\section{Stress relaxation and saturation by ion-induced viscous flow}

\subsection{The law and its premises}

A thin amorphous silicon film adheres to a thick substrate and is irradiated with 2~MeV Si ions. The coordinates $x$ and $y$ lie in the film plane, and $z$ is its normal. Tensile stress and extension are positive. The fluence $\Phi$, the number of incident ions per area, takes the place of time.

The model rests on these premises:
\begin{itemize}
\item The strains are small, and the film is elastically isotropic with Young's modulus $E>0$ and Poisson ratio $-1<\nu<1/2$.
\item The substrate is rigid, so the total in-plane strain of the film does not change during irradiation. The upper surface is free, so $\sigma_{zz}=0$.
\item The ions produce an in-plane free strain $A$ per fluence, equal along $x$ and $y$. This is the strain that an unstressed, unconstrained film would acquire.
\item The ions also make the film flow in proportion to the deviatoric stress $s_{ij}=\sigma_{ij}-\tfrac13\delta_{ij}\sum_k\sigma_{kk}$. The flow strain per fluence is $s_{ij}/(2H)$, with a radiation viscosity $H>0$.
\item $E$, $\nu$, $A$ and $H$ depend neither on depth, stress nor fluence, and the temperature is constant.
\end{itemize}

The quantity $H$ has the dimension of stress times fluence. At constant ion flux $\varphi$ one has $\Phi=\varphi t$, and the flow strain rate is $s_{ij}\varphi/(2H)$. The ordinary shear viscosity is therefore $\eta=H/\varphi$.

For equal in-plane stresses $\sigma_{xx}=\sigma_{yy}=\sigma$, the general statement is
\begin{equation}
\sigma(\Phi)=\sigma_\infty+(\sigma_0-\sigma_\infty)
\exp\!\left[-\frac{E\,\Phi}{6H(1-\nu)}\right],
\qquad \sigma_\infty=-6HA .
\label{eq:general}
\end{equation}
A model with two stresses contains this law and also shows what happens when the initial stresses differ.

\subsection{A model with two stresses}

Let the principal axes of the initial stress be $x$ and $y$, and write $\sigma_x$ and $\sigma_y$ for the two principal stresses. The mean normal stress is $(\sigma_x+\sigma_y)/3$, so
\begin{equation}
s_{xx}=\frac{2\sigma_x-\sigma_y}{3},\qquad
s_{yy}=\frac{2\sigma_y-\sigma_x}{3},\qquad
s_{zz}=-\frac{\sigma_x+\sigma_y}{3}.
\label{eq:dev}
\end{equation}
Hooke's law gives the elastic strain $(\sigma_x-\nu\sigma_y)/E$ along $x$, and the same expression with $x$ and $y$ exchanged along $y$. The elastic, flow and free strains per fluence must add up to zero in both directions:
\begin{equation}
\frac1E\begin{pmatrix}1&-\nu\\-\nu&1\end{pmatrix}
\frac{d}{d\Phi}\begin{pmatrix}\sigma_x\\\sigma_y\end{pmatrix}
+\frac1{6H}\begin{pmatrix}2&-1\\-1&2\end{pmatrix}
\begin{pmatrix}\sigma_x\\\sigma_y\end{pmatrix}
+A\begin{pmatrix}1\\1\end{pmatrix}=0 .
\label{eq:two}
\end{equation}

Both matrices have the eigenvectors $(1,1)$ and $(1,-1)$. The elastic matrix has the eigenvalues $1-\nu$ and $1+\nu$, and the flow matrix has the eigenvalues 1 and 3. The half-sum and half-difference
\begin{equation}
m=\frac{\sigma_x+\sigma_y}{2},\qquad d=\frac{\sigma_x-\sigma_y}{2}
\end{equation}
therefore decouple:
\begin{equation}
\frac{1-\nu}{E}\frac{dm}{d\Phi}+\frac{m}{6H}+A=0,
\qquad
\frac{1+\nu}{E}\frac{dd}{d\Phi}+\frac{d}{2H}=0 .
\label{eq:modes}
\end{equation}
The free strain drives the half-sum and leaves the half-difference undriven. With initial values $m_0$ and $d_0$, the solution is
\begin{equation}
m=-6HA+(m_0+6HA)e^{-k_m\Phi},\qquad d=d_0e^{-k_d\Phi},
\label{eq:solution}
\end{equation}
\begin{equation}
k_m=\frac{E}{6H(1-\nu)},\qquad k_d=\frac{E}{2H(1+\nu)} .
\label{eq:rates}
\end{equation}
The two stresses are $\sigma_x=m+d$ and $\sigma_y=m-d$.

\subsection{Comparison with the general statement}

If the initial stresses are equal, then $d_0=0$. The half-difference remains zero, and each stress equals $m$. Equation~\eqref{eq:solution} then becomes Eq.~\eqref{eq:general} with $\sigma_0=m_0$.

If the initial stresses differ, Eq.~\eqref{eq:general} still gives their mean at every fluence. The individual stresses deviate from it by $\pm d_0e^{-k_d\Phi}$. Both end at $-6HA$, whatever their initial values. The ratio of the two decay constants is
\begin{equation}
\frac{k_d}{k_m}=\frac{3(1-\nu)}{1+\nu}.
\label{eq:ratio}
\end{equation}
It exceeds 1 because $3(1-\nu)>1+\nu$ is equivalent to $\nu<1/2$. The difference between the stresses thus decays faster than the distance of their mean from saturation.

An in-plane shear stress $\sigma_{xy}$ adds no new decay constant. Its elastic strain is $(1+\nu)\sigma_{xy}/E$, its flow strain per fluence is $\sigma_{xy}/(2H)$, and the isotropic in-plane free strain has no shear component. Hence $\sigma_{xy}$ decays with $k_d$. This agrees with a rotation of the axes by $\pi/4$, which turns the half-difference into a shear stress.

The factor 6 belongs to constraint in both in-plane directions. For a strip held along $x$ and free along $y$, $\sigma_y=0$ and $s_{xx}=2\sigma_x/3$. The balance along $x$ becomes
\begin{equation}
\frac1E\frac{d\sigma_x}{d\Phi}+\frac{\sigma_x}{3H}+A=0,
\end{equation}
so the strip saturates at $-3HA$, half the biaxial value.

\subsection{Numbers for a model film}

The model film has the assumed values $E=$ 120~GPa, $\nu=$ 0.25, $H=$ 10¹⁶~GPa\,cm$^{-2}$ and $A=$ 2 × 10⁻¹⁸~cm$^2$. The results below are those of this model film. Its initial stresses are $\sigma_x=$ 300~MPa and $\sigma_y=$ 100~MPa, both tensile.

The saturation stress is −120~MPa. It is compressive because the free strain is an expansion that the substrate prevents. The decay fluences are $1/k_m=$ 3.75 × 10¹⁴~cm$^{-2}$ for the mean and $1/k_d=$ 2.08 × 10¹⁴~cm$^{-2}$ for the half-difference. At a flux of 10¹²~cm$^{-2}$\,s$^{-1}$, the shear viscosity is $\eta=$ 1.00 × 10¹³~Pa\,s.

The two-stress model can also be evaluated without separating its modes. With $\tau=E\Phi/(6H)$ and the constant $\sigma_\infty=-6HA$ as a third component, Eq.~\eqref{eq:two} becomes
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}\sigma_x\\\sigma_y\\\sigma_\infty\end{pmatrix}
=B\begin{pmatrix}\sigma_x\\\sigma_y\\\sigma_\infty\end{pmatrix},
\qquad
B=\frac1{1-\nu^2}
\begin{pmatrix}
-(2-\nu)&1-2\nu&1+\nu\\
1-2\nu&-(2-\nu)&1+\nu\\
0&0&0
\end{pmatrix}.
\label{eq:augmented}
\end{equation}
The stresses at fluence $\Phi$ follow when $e^{B\tau}$ acts on the initial vector. The table gives these stresses and their mean beside the value of Eq.~\eqref{eq:general} for $\sigma_0=m_0$. Stresses are in MPa.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Phi$ (cm$^{-2}$) & $\sigma_x$ & $\sigma_y$ & Model mean & General law\\
\hline
0 & 300.0 & 100.0 & 200.0 & 200.0\\
2 × 10¹⁴ & 106.0 & 29.4 & 67.7 & 67.7\\
5 × 10¹⁴ & -26.6 & -44.7 & -35.6 & -35.6\\
10¹⁵ & -96.9 & -98.6 & -97.8 & -97.8\\
2 × 10¹⁵ & -118.4 & -118.5 & -118.5 & -118.5\\
\hline
\end{tabular}
\end{center}

The last two columns agree, although the initial stresses are unequal. At the largest fluence in the table, the fraction $e^{-k_m\Phi}=$ 0.00483 of the initial distance $m_0-\sigma_\infty$ remains.

The mean stress passes from tension to compression. Setting $m=0$ in Eq.~\eqref{eq:solution} gives, for $m_0>0$ and $A>0$,
\begin{equation}
\Phi_0=\frac{6H(1-\nu)}{E}\ln\!\left(1+\frac{m_0}{6HA}\right).
\label{eq:zero}
\end{equation}
For the model film, $\Phi_0=$ 3.68 × 10¹⁴~cm$^{-2}$. At this fluence the mean is zero, but flow and free strain do not balance: the flow strain of the mean vanishes while the free strain continues. The stress therefore moves on towards compression.

The passage of the mean stress through zero at $\Phi_0$ is plotted together with the two principal stresses as functions of fluence, for fixed $E=$ 120~GPa, $\nu=$ 0.25, $H=$ 10¹⁶~GPa\,cm$^{-2}$ and $A=$ 2 × 10⁻¹⁸~cm$^2$ and the initial stresses $\sigma_x=$ 300~MPa and $\sigma_y=$ 100~MPa. At $\Phi_0$, $\sigma_x$ is still tensile while $\sigma_y$ is already compressive. The two stresses draw together faster than their mean approaches $\sigma_\infty=$ −120~MPa.

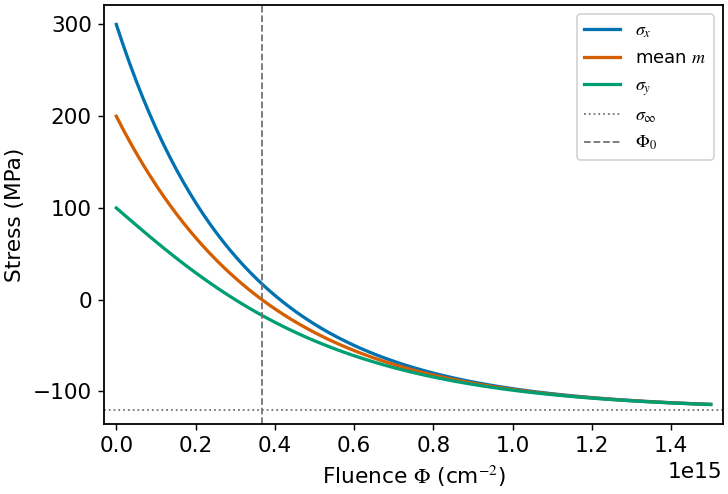

\subsection{Flow at saturation and the film thickness}

At saturation the stress is constant, but the material still flows. Inserting $\sigma_x=\sigma_y=-6HA$ into Eq.~\eqref{eq:dev} gives the flow strains per fluence
\begin{equation}
\frac{s_{xx}}{2H}=\frac{s_{yy}}{2H}=-\frac12\,\frac{s_{zz}}{2H}=-A .
\end{equation}
The in-plane flow cancels the free strain. Since flow conserves volume, it extends the film along its normal by twice $A$ per fluence.

The change in thickness also depends on the free strain along $z$. Let the free strain conserve volume, so that its normal component per fluence is twice $A$ with the opposite sign. It then cancels the normal flow at saturation, and the thickness becomes constant together with the stress.

The thickness change before saturation follows from a volume balance. Neither flow nor free strain changes the volume in this case, so the volume strain is elastic and equals $(1-2\nu)(\sigma_x+\sigma_y)/E$. The total in-plane strain is fixed, and the whole change in volume strain appears along $z$:
\begin{equation}
\Delta\varepsilon_{zz}(\Phi)=\frac{2(1-2\nu)}{E}\,\bigl[m(\Phi)-m_0\bigr].
\label{eq:thickness}
\end{equation}
For the model film with volume-conserving free strain, the final value is −0.267~\%. The film becomes thinner as its mean stress changes from tension to compression.

\subsection{Separating free strain from viscosity}

A film that starts without stress separates the two radiation parameters. Differentiating Eq.~\eqref{eq:general} with $\sigma_0=0$ gives the initial slope
\begin{equation}
g=\left.\frac{d\sigma}{d\Phi}\right|_{\Phi=0}=-\frac{EA}{1-\nu}.
\label{eq:slope}
\end{equation}
This slope contains $A$ but not $H$, because a stress-free film does not flow. The saturation stress $-6HA$ contains the product of both parameters but no elastic constant. If $E$ and $\nu$ are known and $A\ne0$, slope and saturation stress together yield
\begin{equation}
A=-\frac{(1-\nu)g}{E},\qquad
H=\frac{E\,\sigma_\infty}{6(1-\nu)g}.
\label{eq:inverse}
\end{equation}
The quotient $\sigma_\infty/g$ equals the decay fluence $1/k_m$. The tangent to the stress curve at zero fluence therefore reaches the saturation stress at $\Phi=1/k_m$.